# Telling a soft shear constant from a uniformly soft crystal

Suppose a strip cut along $x'$ from a (110) wafer gives a Young's modulus of 97 GPa where 143 GPa was expected. One explanation is that the crystal has lost stiffness only against shear between its cube axes, the constant $C_{44}$. The other is that all its elastic constants have shrunk by the same factor. Both are hypothetical changes to a cubic crystal with constants close to those of gallium arsenide, and the curves follow from linear elasticity. Which strip should be tested next?

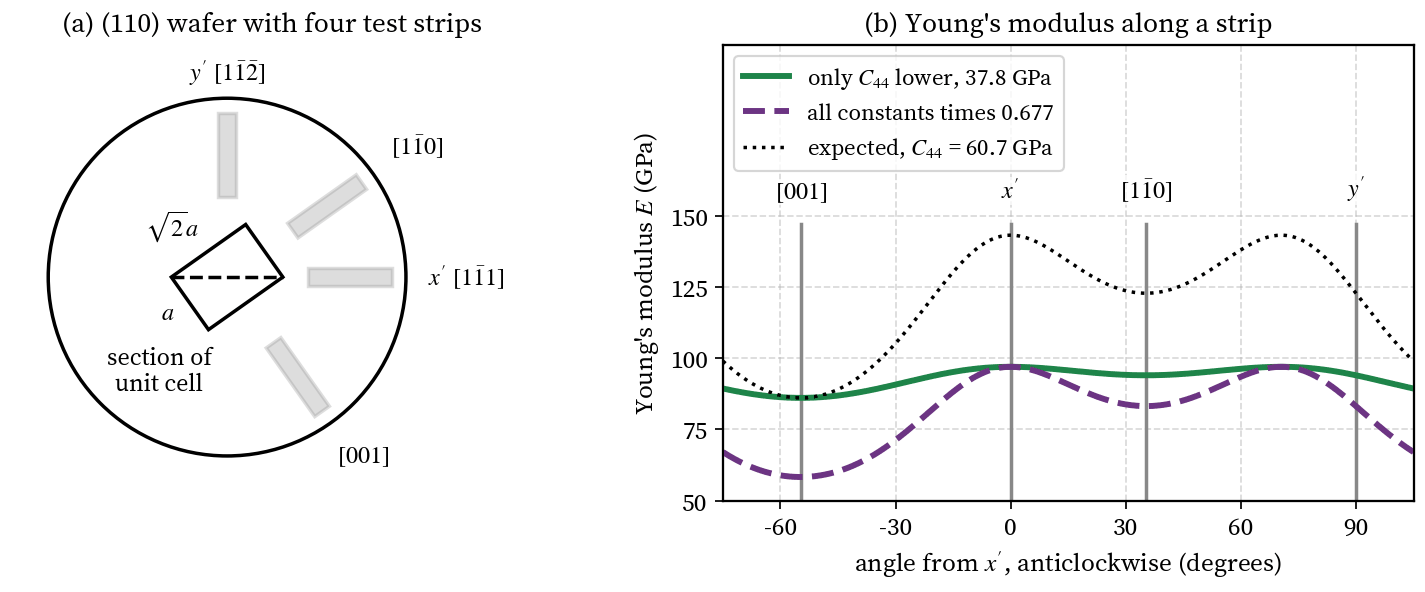

## Step 1: what a pull does inside the crystal

Pull a slender strip with stress $\sigma$ along the unit vector $n$, whose components $n_1, n_2, n_3$ refer to the cube axes. Seen from those axes, the pull consists of normal stresses $\sigma n_i^2$ and shear stresses $\sigma n_i n_j$. In a cubic crystal the two kinds act separately: normal stresses change the lengths of the cube edges, and shear stresses change the angles between them.

Adding up the stretch along $n$ gives

$$\frac{1}{E} = S_{11}(1-2J) + 2S_{12}J + \frac{J}{C_{44}}, \qquad J = n_1^2n_2^2+n_2^2n_3^2+n_3^2n_1^2 .$$

Here $S_{11}$ is the stretch per unit stress along a pulled cube axis, and $S_{12}$ is the accompanying strain along another cube axis, negative for this crystal. Direction enters only through the single number $J$, which measures how much shear the pull contains.

## Step 2: the two extremes

The rectangle in panel (a) is a slice through the unit cell. Its short side is a cube edge, parallel to the [001] strip. There $J=0$: the pull contains no shear, and $C_{44}$ drops out. This is why the green and dotted curves meet at the [001] line in panel (b), although their values of $C_{44}$ differ greatly.

The dashed diagonal of the rectangle is a body diagonal of the cube, parallel to $x'$. There $J=1/3$, the largest possible value, and the formula becomes

$$\frac{1}{E} = \frac{1}{3}\left(\frac{1}{222.9} + \frac{1}{37.8}\right)\ \text{GPa}^{-1}, \qquad E \approx 97\ \text{GPa}$$

for the lowered $C_{44}$. The first term is the response to equal stress on all three axes, and the second is shear. Shear supplies about 86% of the stretch, so $x'$ is where a soft $C_{44}$ shows most strongly.

The rectangle has a second diagonal, not drawn, at about 71° from $x'$. It is also a body diagonal, and it produces the second maximum of every curve.

## Step 3: what a common factor does

If all the constants shrink together, every strain grows in the same proportion. The purple curve is therefore the dotted one multiplied by 0.677 at every angle, with the ratio of peak to valley unchanged. The factor was chosen to match the green curve at $x'$, so the first strip cannot separate the explanations. Nor can a strip along the other body diagonal.

## Step 4: choosing the next strip

Follow the green and purple curves to the [001] line. Their heights there are the two predictions, and nowhere else do the curves lie further apart. The gap is almost 30 GPa, so a measurement wrong by 10 GPa would still fall nearer to the correct prediction.

Both curves are also level at this line. A strip cut a degree or two off [001] would give nearly the same modulus, so small alignment errors hardly matter.

The remaining two strips make a useful pair. For $[1\bar10]$, two squared components are $1/2$, so $J=1/4$. For $y'$, the squares are $1/6$, $1/6$ and $2/3$, so

$$J=\frac{1}{36}+\frac{1}{9}+\frac{1}{9}=\frac{1}{4}.$$

Each curve must therefore have the same height at these two lines, although the directions are not equivalent by symmetry. Their slopes differ, however: the purple curve is level at $[1\bar10]$ but falls by roughly 1 GPa per degree at $y'$. If only one of the two can be tested, $[1\bar10]$ is the safer choice. If both are tested, a disagreement points to misalignment, a faulty test or a crystal that is no longer cubic.

## Step 5: the plan and its verdicts

Measure the thickness of each strip independently, then test [001] and repeat $x'$ under the same conditions.

- **[001] lands on the green curve.** A common factor is ruled out. Since $S_{11}$ is then unchanged, the low value at $x'$ must come from the combination $2S_{12}+1/C_{44}$. Blaming $S_{12}$ alone would require it to turn positive, so that a strip pulled along a cube axis grew wider. A lower $C_{44}$ is the far more ordinary reading.
- **[001] lands on the purple curve.** The common factor fits, but it may belong to the test instead of the crystal. The stiffness of a bent strip varies as $E$ times thickness cubed. A thickness entered 14% too large would multiply every inferred modulus by $1/1.14^3 \approx 0.675$, almost exactly the factor in question. The independent thickness measurement checks for this error.

The run behind this needed 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
